# Appendix: Pearson–Wong diffusions and a three-level model of a parametrically noisy MEMS mode

## A.1 The class and its polynomial eigenfunctions

A Pearson–Wong diffusion has a linear drift and a diffusion coefficient of at most second degree. Its probability density obeys

$$\partial_t p=-\partial_x(Ap)+\partial_x^2(Dp),\qquad A=-b(x-m),\qquad D=ax^2+cx+d, \tag{A1}$$

with real constants $a,b,c,d,m$. The variable $x$ ranges over an interval on which $D>0$, and the probability flux vanishes at its ends. In this convention the Itô equation is $\mathrm dx=A\,\mathrm dt+\sqrt{2D}\,\mathrm dW$, with $W$ a standard Wiener process. The average of an observable $O$ evolves as $\partial_t\langle O\rangle=\langle\mathcal LO\rangle$, where

$$\mathcal L=A\,\partial_x+D\,\partial_x^2=\frac1{p_{\rm st}}\,\partial_x\,Dp_{\rm st}\,\partial_x,\qquad p_{\rm st}\propto\frac1D\exp\int^x\frac AD\,\mathrm dx'. \tag{A2}$$

The second form shows that the backward operator $\mathcal L$ is symmetric in the scalar product weighted with the stationary density $p_{\rm st}$. We call a rate $\lambda$ a *level* if $\mathcal L\varphi=-\lambda\varphi$ has a nonzero solution that meets the zero-flux condition and has finite $\langle\varphi^2\rangle_{\rm st}$.

Acting on a power of $x$ gives

$$\mathcal Lx^n=-\lambda_nx^n+n[bm+(n-1)c]\,x^{n-1}+n(n-1)d\,x^{n-2},\qquad \lambda_n=n[b-a(n-1)]. \tag{A3}$$

The operator does not raise the degree, so it is triangular in the basis $1,x,x^2,\dots$. A polynomial eigenfunction $\varphi_n$ of degree $n$ follows by back substitution provided that the differences

$$\lambda_n-\lambda_j=(n-j)[a+b-a(n+j)] \tag{A4}$$

are nonzero for all $j<n$.

For $a\le0$ and $b>0$ these differences are positive. After a shift and a rescaling of $x$, and with $m$ inside the interval, the eigenvalue equation is one of three classical equations:

| Family | $D$ | Interval | $p_{\rm st}\propto$ | $\varphi_n\propto$ |
|---|---|---|---|---|
| Hermite | $d$ | real line | $e^{-b(x-m)^2/2d}$ | $\mathrm{He}_n\big((x-m)\sqrt{b/d}\big)$ |
| Laguerre | $cx$ | $x>0$ | $x^\nu e^{-bx/c}$ | $L_n^{(\nu)}(bx/c)$ |
| Jacobi | $\lvert a\rvert(1-x^2)$ | $-1<x<1$ | $(1-x)^\alpha(1+x)^\beta$ | $P_n^{(\alpha,\beta)}(x)$ |

Here $\nu=bm/c-1$, $\alpha=b(1-m)/(2\lvert a\rvert)-1$ and $\beta=b(1+m)/(2\lvert a\rvert)-1$. Each family is complete for its weight, so the $\lambda_n$ exhaust the spectrum.

## A.2 Finitely many levels for $a>0$

For $a>0$ we assume $c^2<4ad$, so that $x$ ranges over the real line, and $a+b>0$. At large $\lvert x\rvert$ the ratio $A/D$ approaches $-b/(ax)$, and (A2) gives the tail

$$p_{\rm st}\propto\lvert x\rvert^{-2-b/a}=\lvert x\rvert^{-1-2s},\qquad s\equiv\frac12\Big(1+\frac ba\Big)>0. \tag{A5}$$

The density is normalizable, and a polynomial of degree $n$ has a finite norm for $n<s$ and an infinite one otherwise. For $j<n<s$ the differences (A4) are positive, so each integer $0\le n<s$ supplies a level $\lambda_n=an(2s-n)$.

To find the rest of the spectrum, put $x=x_0+\ell\sinh u$ with $x_0=-c/(2a)$ and $\ell^2=d/a-x_0^2$. Then $D=a\ell^2\cosh^2u$ and

$$\mathcal L=a\,(\partial_u^2-2w_s\partial_u),\qquad w_s=s\tanh u-\mu\operatorname{sech}u,\qquad \mu=\frac{b(m-x_0)}{2a\ell}.$$

The stationary density of $u$ is $\psi_0^2$, where $\psi_0\propto e^{\mu\arctan\sinh u}\cosh^{-s}u$ solves $\psi_0'=-w_s\psi_0$. A similarity transformation gives $-\psi_0\mathcal L\psi_0^{-1}=aH_s$ with the Schrödinger operator

$$H_s=Q_s^\dagger Q_s=-\partial_u^2+w_s^2-w_s',\qquad Q_s=\partial_u+w_s,\qquad Q_s^\dagger=-\partial_u+w_s. \tag{A6}$$

The potential approaches $s^2$ exponentially at both ends. Hence $H_s$ has the continuous spectrum $[s^2,\infty)$, with no square-integrable solution in that range, and the continuum of relaxation rates starts at

$$\lambda_c=as^2=\frac{(a+b)^2}{4a}. \tag{A7}$$

Inserting $w_s$ in (A6) yields, at fixed $\mu$, the ladder relation

$$Q_sQ_s^\dagger=H_{s-1}+2s-1. \tag{A8}$$

The products $Q_s^\dagger Q_s$ and $Q_sQ_s^\dagger$ share their nonzero eigenvalues. For $s>0$ the eigenvalues of $H_s$ are therefore zero, belonging to $\psi_0$, and those of $H_{s-1}$ shifted by $2s-1$. The shifts of $n$ steps add up to $s^2-(s-n)^2=\lambda_n/a$. The descent ends at an index $\sigma$ with $-1<\sigma\le0$, where

$$H_\sigma-\sigma^2=(1+\sigma)\,Q_0^\dagger Q_0-\sigma\,Q_0Q_0^\dagger-\sigma(1+\sigma)\operatorname{sech}^2u .$$

Each term on the right is nonnegative, so $H_\sigma$ has no eigenvalue below its continuum. The polynomials with $n<s$ thus account for all the levels.

## A.3 The mode amplitude

Consider one mode of a microelectromechanical (MEMS) resonator with displacement $q$, effective mass $M$, angular frequency $\omega$ and amplitude damping rate $\gamma$. Its stiffness is modulated at $2\omega$ with depth $h(t)$, and a thermal force $f$ acts at temperature $T$:

$$\ddot q+2\gamma\dot q+\omega^2[1+h(t)\sin2\omega t]\,q=f/M,\qquad\langle f(t)f(t')\rangle=4M\gamma k_BT\,\delta(t-t').$$

The pump depth fluctuates as $\omega h/4=g+\sqrt{2a}\,\xi(t)$. Here $g\ge0$ is the mean gain rate, and $\xi$ is a Gaussian noise independent of $f$, with zero mean, unit integrated correlation function and correlation time $t_c$. The model is defined by the limit $\omega\gg1/t_c\gg\gamma,g,a$.

Define the quadratures by $q=x\cos\omega t+\tilde x\sin\omega t$ and $\dot q=\omega(-x\sin\omega t+\tilde x\cos\omega t)$. Then $\dot x=-(\ddot q+\omega^2q)\sin(\omega t)/\omega$. Averaging over one period removes $\tilde x$ from this equation and leaves, for the amplified quadrature,

$$\dot x=-(\gamma-g)\,x+\sqrt{2a}\,x\,\xi+\sqrt{2d}\,\eta,\qquad d=\frac{\gamma k_BT}{M\omega^2},$$

where $\eta$ is a unit white noise. By the Wong–Zakai theorem, the limit of short $t_c$ turns this into a Stratonovich equation. Conversion to Itô form adds $ax$ to the drift, and we obtain (A1) with

$$b=\gamma-g-a,\qquad m=c=0,\qquad D=ax^2+d,\qquad s=\frac{\gamma-g}{2a}. \tag{A9}$$

Without the thermal force, $\ln\lvert x\rvert$ has the mean slope $g-\gamma$. The parametric threshold is therefore $g=\gamma$, and operation below it is the condition $s>0$ of (A5). For this mode $x_0=\mu=0$ and $\ell=\sqrt{d/a}$.

## A.4 The three-level model in closed form

Three levels are the fewest that can show an unequal spacing, and they require $2<s\le3$. We choose $s=3$, that is $\gamma-g=6a$ and $b=5a$, because the ladder (A8) then ends on the free operator $H_0=-\partial_u^2$.

### The discrete part

On the basis $1,x,x^2$, equation (A3) gives a closed system for the moments:

$$\partial_t\begin{pmatrix}1\\\langle x\rangle\\\langle x^2\rangle\end{pmatrix}=\begin{pmatrix}0&0&0\\0&-b&0\\2d&0&-2(b-a)\end{pmatrix}\begin{pmatrix}1\\\langle x\rangle\\\langle x^2\rangle\end{pmatrix}. \tag{A10}$$

At $b=5a$ its decay rates are $0$, $5a$ and $8a$. With $y=x/\ell=\sinh u$, the eigenfunctions and the normalized stationary density are

$$\varphi_0=1,\qquad\varphi_1=y,\qquad\varphi_2=y^2-\tfrac14,\qquad p_{\rm st}(x)=\frac{15}{16\,\ell}\,(1+y^2)^{-7/2}. \tag{A11}$$

The substitution $\theta=\tanh u=y/\sqrt{1+y^2}$ turns $p_{\rm st}\,\mathrm dx$ into $\tfrac{15}{16}(1-\theta^2)^2\,\mathrm d\theta$. Integration gives $\langle y^2\rangle_{\rm st}=1/4$ and $\langle y^4\rangle_{\rm st}=3/8$, so the squared norms of the three eigenfunctions are $1$, $1/4$ and $5/16$. The probability that $\lvert x\rvert$ exceeds the value belonging to a given $\theta>0$ is

$$P_>=1-\tfrac18\,(15\theta-10\theta^3+3\theta^5). \tag{A12}$$

Since $x$ and $x^2$ lie in the span of the three eigenfunctions, their stationary correlation functions for $t\ge0$ are

$$\langle x(t)x(0)\rangle_{\rm st}=\frac{\ell^2}{4}\,e^{-5at},\qquad\langle x^2(t)x^2(0)\rangle_{\rm st}=\frac{\ell^4}{16}\big(1+5e^{-8at}\big). \tag{A13}$$

### The continuum

The operator (A6) is now $H_3=-\partial_u^2+9-12\operatorname{sech}^2u$, with the normalized ground state $\psi_0=\sqrt{15/16}\,\operatorname{sech}^3u$. By (A8), $Q_s^\dagger$ maps eigenfunctions of $H_{s-1}$ to eigenfunctions of $H_s$. Starting from a plane wave with real $k$, the first two steps give

$$Q_1^\dagger e^{iku}=(\theta-ik)\,e^{iku},\qquad Q_2^\dagger Q_1^\dagger e^{iku}=(3\theta^2-3ik\theta-1-k^2)\,e^{iku}.$$

The three steps multiply the squared norm by $k^2+1$, $k^2+4$ and $k^2+9$ in turn. The states normalized to $\delta(k-k')$ are therefore

$$\chi_k=\frac{15\theta^3-15ik\theta^2-(9+6k^2)\theta+ik(4+k^2)}{\sqrt{2\pi(k^2+1)(k^2+4)(k^2+9)}}\;e^{iku},\qquad\lambda(k)=a(9+k^2). \tag{A14}$$

For a real observable with finite $\langle O^2\rangle_{\rm st}$, the spectral theorem gives

$$\langle O(t)O(0)\rangle_{\rm st}=\sum_{n=0}^2\frac{\langle O\varphi_n\rangle_{\rm st}^2}{\langle\varphi_n^2\rangle_{\rm st}}\,e^{-\lambda_nt}+\int_{-\infty}^\infty\rho(k)\,e^{-\lambda(k)t}\,\mathrm dk,\qquad\rho(k)=\Big\lvert\int O\,\psi_0\,\chi_k\,\mathrm du\Big\rvert^2. \tag{A15}$$

### An observable that contains both parts

Take $O=\operatorname{sgn}x$, which records whether the amplified quadrature has phase $0$ or $\pi$. By parity it is orthogonal to $\varphi_0$ and $\varphi_2$. Its overlap with $\varphi_1$ is $\langle\lvert y\rvert\rangle_{\rm st}=3/8$, which gives that level the weight $9/16$.

In the continuum overlap we move $Q_3^\dagger$ to the other factor by partial integration. Because $Q_3\psi_0=0$, we have $Q_3(\psi_0\operatorname{sgn}u)=2\psi_0(0)\,\delta(u)$. The delta function picks out the value $-(1+k^2)$ of $Q_2^\dagger Q_1^\dagger e^{iku}$ at $u=0$, so that

$$\rho(k)=\frac{15}{8\pi}\,\frac{k^2+1}{(k^2+4)(k^2+9)}=\frac{3}{8\pi}\left[\frac{8}{k^2+9}-\frac{3}{k^2+4}\right].$$

This integrates to $7/16$. The two weights add up to $\langle O^2\rangle_{\rm st}=1$, as completeness requires.

Set $\tau=at$ and use, for $r>0$,

$$\int_{-\infty}^\infty\frac{e^{-k^2\tau}}{k^2+r^2}\,\mathrm dk=\frac\pi r\,e^{r^2\tau}\operatorname{erfc}(r\sqrt\tau).$$

The sign correlation function (A15) becomes

$$C(t)=\tfrac9{16}\,e^{-5\tau}\operatorname{erf}(2\sqrt\tau)+\operatorname{erfc}(3\sqrt\tau). \tag{A16}$$

Its continuum part is $C(t)-\tfrac9{16}e^{-5\tau}$. For $\tau\to\infty$, Laplace's method about $k=0$ gives this part the asymptotic form $\tfrac5{96}\,e^{-9\tau}/\sqrt{\pi\tau}$, an exponential at the edge rate $9a$ multiplied by $t^{-1/2}$.

## A.5 Numbers

We take a model resonator at $T$ = 300 K with the assumed parameters $M$ = 1.0 × 10⁻¹² kg, $\omega/2\pi$ = 100 kHz, $\gamma$ = 100 s⁻¹, $g$ = 40 s⁻¹ and $a$ = 10 s⁻¹. These values give $s=3$, and all the following numbers belong to this model.

The mean pump depth is $4g/\omega$ = 2.55 × 10⁻⁴. The thermal diffusion coefficient is $d$ = 1.05 nm²/s, the length scale is $\ell$ = 0.324 nm, and the root-mean-square value of $x$ is $\ell/2$ = 0.162 nm.

The two nonzero levels are $\lambda_1$ = 50 s⁻¹ and $\lambda_2$ = 80 s⁻¹, and the continuum starts at $\lambda_c$ = 90 s⁻¹. By (A12), $\lvert x\rvert$ exceeds five times its root-mean-square value with probability 8.66 × 10⁻⁴. A Gaussian of the same variance gives 5.73 × 10⁻⁷.

Equation (A16) divides between the level $\lambda_1$ and the continuum as follows:

| $t$ (ms) | Level $\lambda_1$ | Continuum | $C(t)$ |
|---|---|---|---|
| 0 | 9/16 | 7/16 | 1 |
| 1 | 0.535 | 0.255 | 0.791 |
| 10 | 0.341 | 0.0531 | 0.394 |
| 30 | 0.126 | 0.00491 | 0.130 |

## A.6 Comparison with the general statement

The explicit solution reproduces each general result at $b=5a$:

| Property | General, $a>0$ | Three-level model |
|---|---|---|
| Tail of $p_{\rm st}$ | $\lvert x\rvert^{-2-b/a}$ | $\lvert x\rvert^{-7}$, from (A11) |
| Indices of the levels | $n<(1+b/a)/2$ | $n=0,1,2$ |
| Rates | $n[b-a(n-1)]$ | $0,\ 5a,\ 8a$, from (A10) |
| Continuum edge | $(a+b)^2/(4a)$ | $9a$, from (A14) |

The model also shows why the bound $n<s$ is strict. The cubic $\varphi_3=y^3-\tfrac32y$ satisfies $\mathcal L\varphi_3=-9a\varphi_3$, but $\varphi_3^2\,p_{\rm st}$ falls off as $1/\lvert y\rvert$ and its norm diverges logarithmically. It is proportional to $\chi_k/\psi_0$ at $k=0$ and so marks the edge of the continuum.

For $n>s$ the $\lambda_n$ remain the diagonal coefficients of the moment equations, although no polynomial of degree $n>s$ is normalizable. Starting from a sharp value of $x$, the moment $\langle y^4\rangle$ relaxes to $3/8$, because $\lambda_2=\lambda_4=8a$ is positive. Since $\lambda_6=0$, the sixth moment obeys $\partial_t\langle y^6\rangle=30a\langle y^4\rangle$ and grows without bound, in agreement with the divergence of $\langle y^6\rangle_{\rm st}$ for a tail $\lvert x\rvert^{-7}$.

Raising the mean gain at fixed $\gamma$ and $a$ lowers $s$. Because $\lambda_c-\lambda_n=a(s-n)^2$, level $n$ merges with the continuum at $g=\gamma-2an$. In the model resonator, level 2 merges at $g$ = 60 s⁻¹ and level 1 at $g$ = 80 s⁻¹. Between the latter value and threshold, the spectral gap is $\lambda_c=(\gamma-g)^2/(4a)$, which closes quadratically as $g\to\gamma$.

The levels fall along straight lines and meet the parabola of the continuum edge tangentially, one after another, as the plot of the rates against $g/\gamma$ shows for $\gamma$ = 100 s⁻¹ and $a$ = 10 s⁻¹. Beyond its meeting point a level no longer exists, and its curve is drawn along the edge. The vertical line marks the three-level model at $g$ = 40 s⁻¹, where $\lambda_3$ has just reached the edge and only $\lambda_1$ and $\lambda_2$ remain between zero and the continuum.

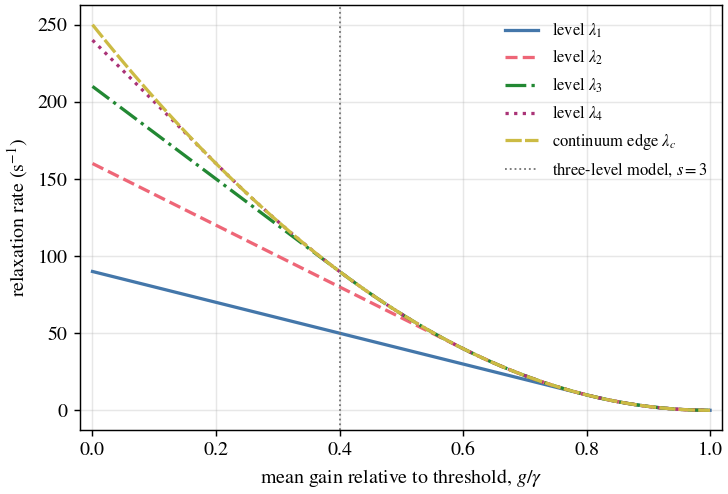

Removing the pump noise at fixed $\gamma$, $g$ and $d$ sends $s$ and $\lambda_c$ to infinity. The density $p_{\rm st}\propto(1+ax^2/d)^{-s-1/2}$ tends to a Gaussian of variance $d/(\gamma-g)$, and the rates tend to the Hermite values $n(\gamma-g)$. The first two nonzero rates are then 60 s⁻¹ and 120 s⁻¹, in the ratio $2$. Pump noise of strength $a=(\gamma-g)/6$ lowers this ratio to the value $8/5$ of the two decay rates in (A13).